\section*{Recovering precursor utilisation from thicknesses and ampoule weights}

A patterned wafer of diameter $D=300\,\mathrm{mm}$ has a true area $a=20$ times that of its flat circular face. It is to receive $H=5\,\mathrm{nm}$ of HfO$_2$ from HfCl$_4$. What mass does each cycle deliver, and what fraction of it supplies the film?

\subsection*{The data}

Four runs, each on a fresh, identical wafer, give the values below. They are made for this exercise and rounded to 0.01 nm and 1 mg. Here $N$ is the number of cycles, $h$ the film thickness and $w$ the mass lost by the ampoule.

\begin{center}
\begin{tabular}{ccc}
$N$ & $h$ (nm) & $w$ (mg)\\ \hline
20 & 2.01 & 185\\
40 & 3.88 & 334\\
60 & 5.91 & 485\\
80 & 7.80 & 641
\end{tabular}
\end{center}

The errors are taken as independent, with zero mean and assumed standard deviations $\sigma_h=0.05\,\mathrm{nm}$ and $\sigma_w=2\,\mathrm{mg}$, rounding included. The cycle counts carry no error.

\subsection*{The model}

The film covers the patterned face alone, with uniform thickness and an assumed density $\rho=9.5\,\mathrm{g\,cm^{-3}}$. Its volume is taken as thickness times the fixed true area $S=a\pi D^2/4$. Every cycle adds the same thickness $g$, the growth per cycle, and delivers the same precursor mass $m_d$. Connecting and flushing the ampoule costs a further fixed mass $w_0$ per run. Thus
\begin{equation}
h=gN,\qquad w=w_0+m_dN .
\end{equation}
The unknowns are $g$, $m_d$ and $w_0$.

\paragraph{Predict.} Could you find $m_d$ by dividing one run's weight loss by its cycle count?

In the model, $w/N=m_d+w_0/N$, so a positive $w_0$ makes this quotient too large. The slope of $w$ against $N$ removes the offset.

\subsection*{Step 1: infer the parameters}

Minimising $\sum_i(h_i-gN_i)^2$ gives $\sum_i N_i(h_i-gN_i)=0$, hence
\begin{equation}
g=\frac{\sum_i N_ih_i}{\sum_i N_i^2}.
\end{equation}
For the weights, let $\bar N$ and $\bar w$ be the means over the four runs, and let $Q=\sum_i(N_i-\bar N)^2$. Minimising $\sum_i(w_i-w_0-m_dN_i)^2$ over both parameters gives
\begin{equation}
m_d=\frac{\sum_i(N_i-\bar N)w_i}{Q},\qquad w_0=\bar w-m_d\bar N .
\end{equation}

\paragraph{Predict.} Each estimate is a weighted sum of data. How do their independent errors combine?

The variances add, each multiplied by its squared weight. For $g$ the weights are $N_i/\sum_j N_j^2$; for $m_d$ they are $(N_i-\bar N)/Q$. Therefore
\begin{equation}
\sigma_g=\frac{\sigma_h}{\sqrt{\sum_i N_i^2}},\qquad
\sigma_{m_d}=\frac{\sigma_w}{\sqrt Q}.
\end{equation}
The errors of $\bar w$ and $m_d$ are uncorrelated, because their covariance is proportional to $\sum_i(N_i-\bar N)=0$. Hence
\begin{equation}
\sigma_{w_0}=\sigma_w\sqrt{\frac14+\frac{\bar N^2}{Q}} .
\end{equation}
The data yield
\begin{align}
g&=(0.0978\pm 0.0005)\,\mathrm{nm},\\
m_d&=(7.59\pm 0.04)\,\mathrm{mg},\\
w_0&=(31.5\pm 2.4)\,\mathrm{mg}.
\end{align}

\subsection*{Step 2: count hafnium}

Let $M_f$ and $M_p$ be the masses of one HfO$_2$ unit and one HfCl$_4$ molecule, 210.49 and 320.29 amu. The film contains $\rho HS/M_f$ units.

\paragraph{Predict.} How many precursor molecules must supply them?

Each unit and each molecule contains one Hf atom, and all the film's hafnium comes from the precursor. The numbers are therefore equal, and the least precursor mass is
\begin{equation}
m=\rho HS\,\frac{M_p}{M_f}=102\,\mathrm{mg}.
\end{equation}

The target takes $H/g$ cycles, treated as a continuous number, which deliver $Hm_d/g=388\,\mathrm{mg}$. The utilisation of the delivered precursor is
\begin{equation}
u=\frac{m\,g}{H\,m_d}=\frac{\rho S M_p}{M_f}\,\frac{g}{m_d}.
\end{equation}
The thickness $H$ cancels: each cycle uses the same fraction.

\subsection*{Step 3: carry the errors through}

\paragraph{Predict.} Which contributes more to the relative error of $u$: thickness or weighing?

With $\rho$, $S$ and the molecular masses fixed, a first-order change obeys
\begin{equation}
\frac{\delta u}{u}=\frac{\delta g}{g}-\frac{\delta m_d}{m_d}.
\end{equation}
Squaring and averaging removes the cross term, since the two sets of errors are independent:
\begin{equation}
\frac{\sigma_u}{u}=\sqrt{\left(\frac{\sigma_g}{g}\right)^2+\left(\frac{\sigma_{m_d}}{m_d}\right)^2}.
\end{equation}
The terms under the root come from relative errors of 0.47\% for $g$ and 0.59\% for $m_d$, so weighing contributes more. The result is
\begin{equation}
u=(26.3\pm 0.2)\% .
\end{equation}

This interval carries the data errors at fixed $\rho S$. Since $u$ is proportional to $\rho S$, replacing $\rho S$ by $(1+\varepsilon)\rho S$ multiplies $u$ by $1+\varepsilon$; more cycles do not reduce that shift.

\paragraph{Check yourself.} Use the first run's quotient $w/N$ in place of $m_d$. The apparent utilisation falls to 21.6\%, because the ampoule's fixed loss has been charged to the cycles.

The apparent utilisation, found with $w/N$ in place of $m_d$, is plotted against the number of cycles for the four runs and for the fitted line $w=w_0+m_dN$, with $g=0.0978$ nm, $m_d=7.59$ mg and $w_0=31.5$ mg held fixed. It rises towards the value $u$ obtained from the slope as the fixed loss is spread over more cycles, but at 80 cycles the curve has reached only 25.0%.

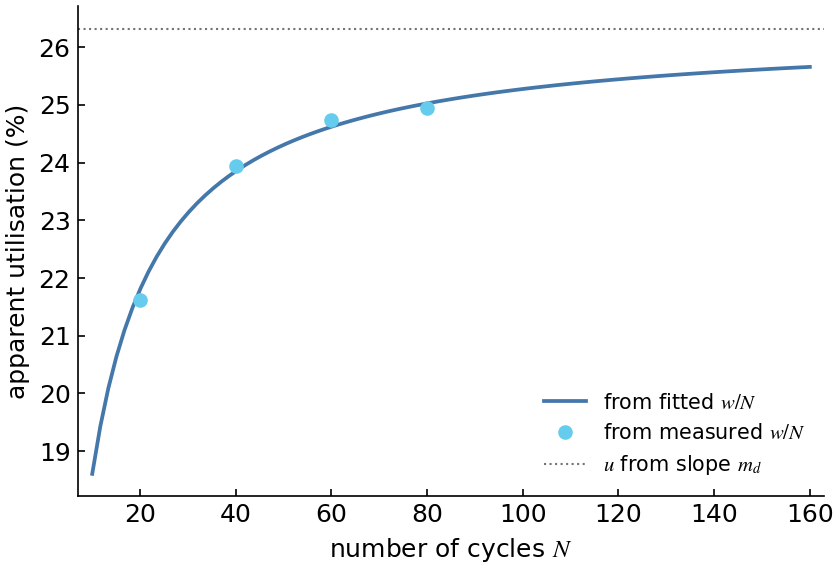

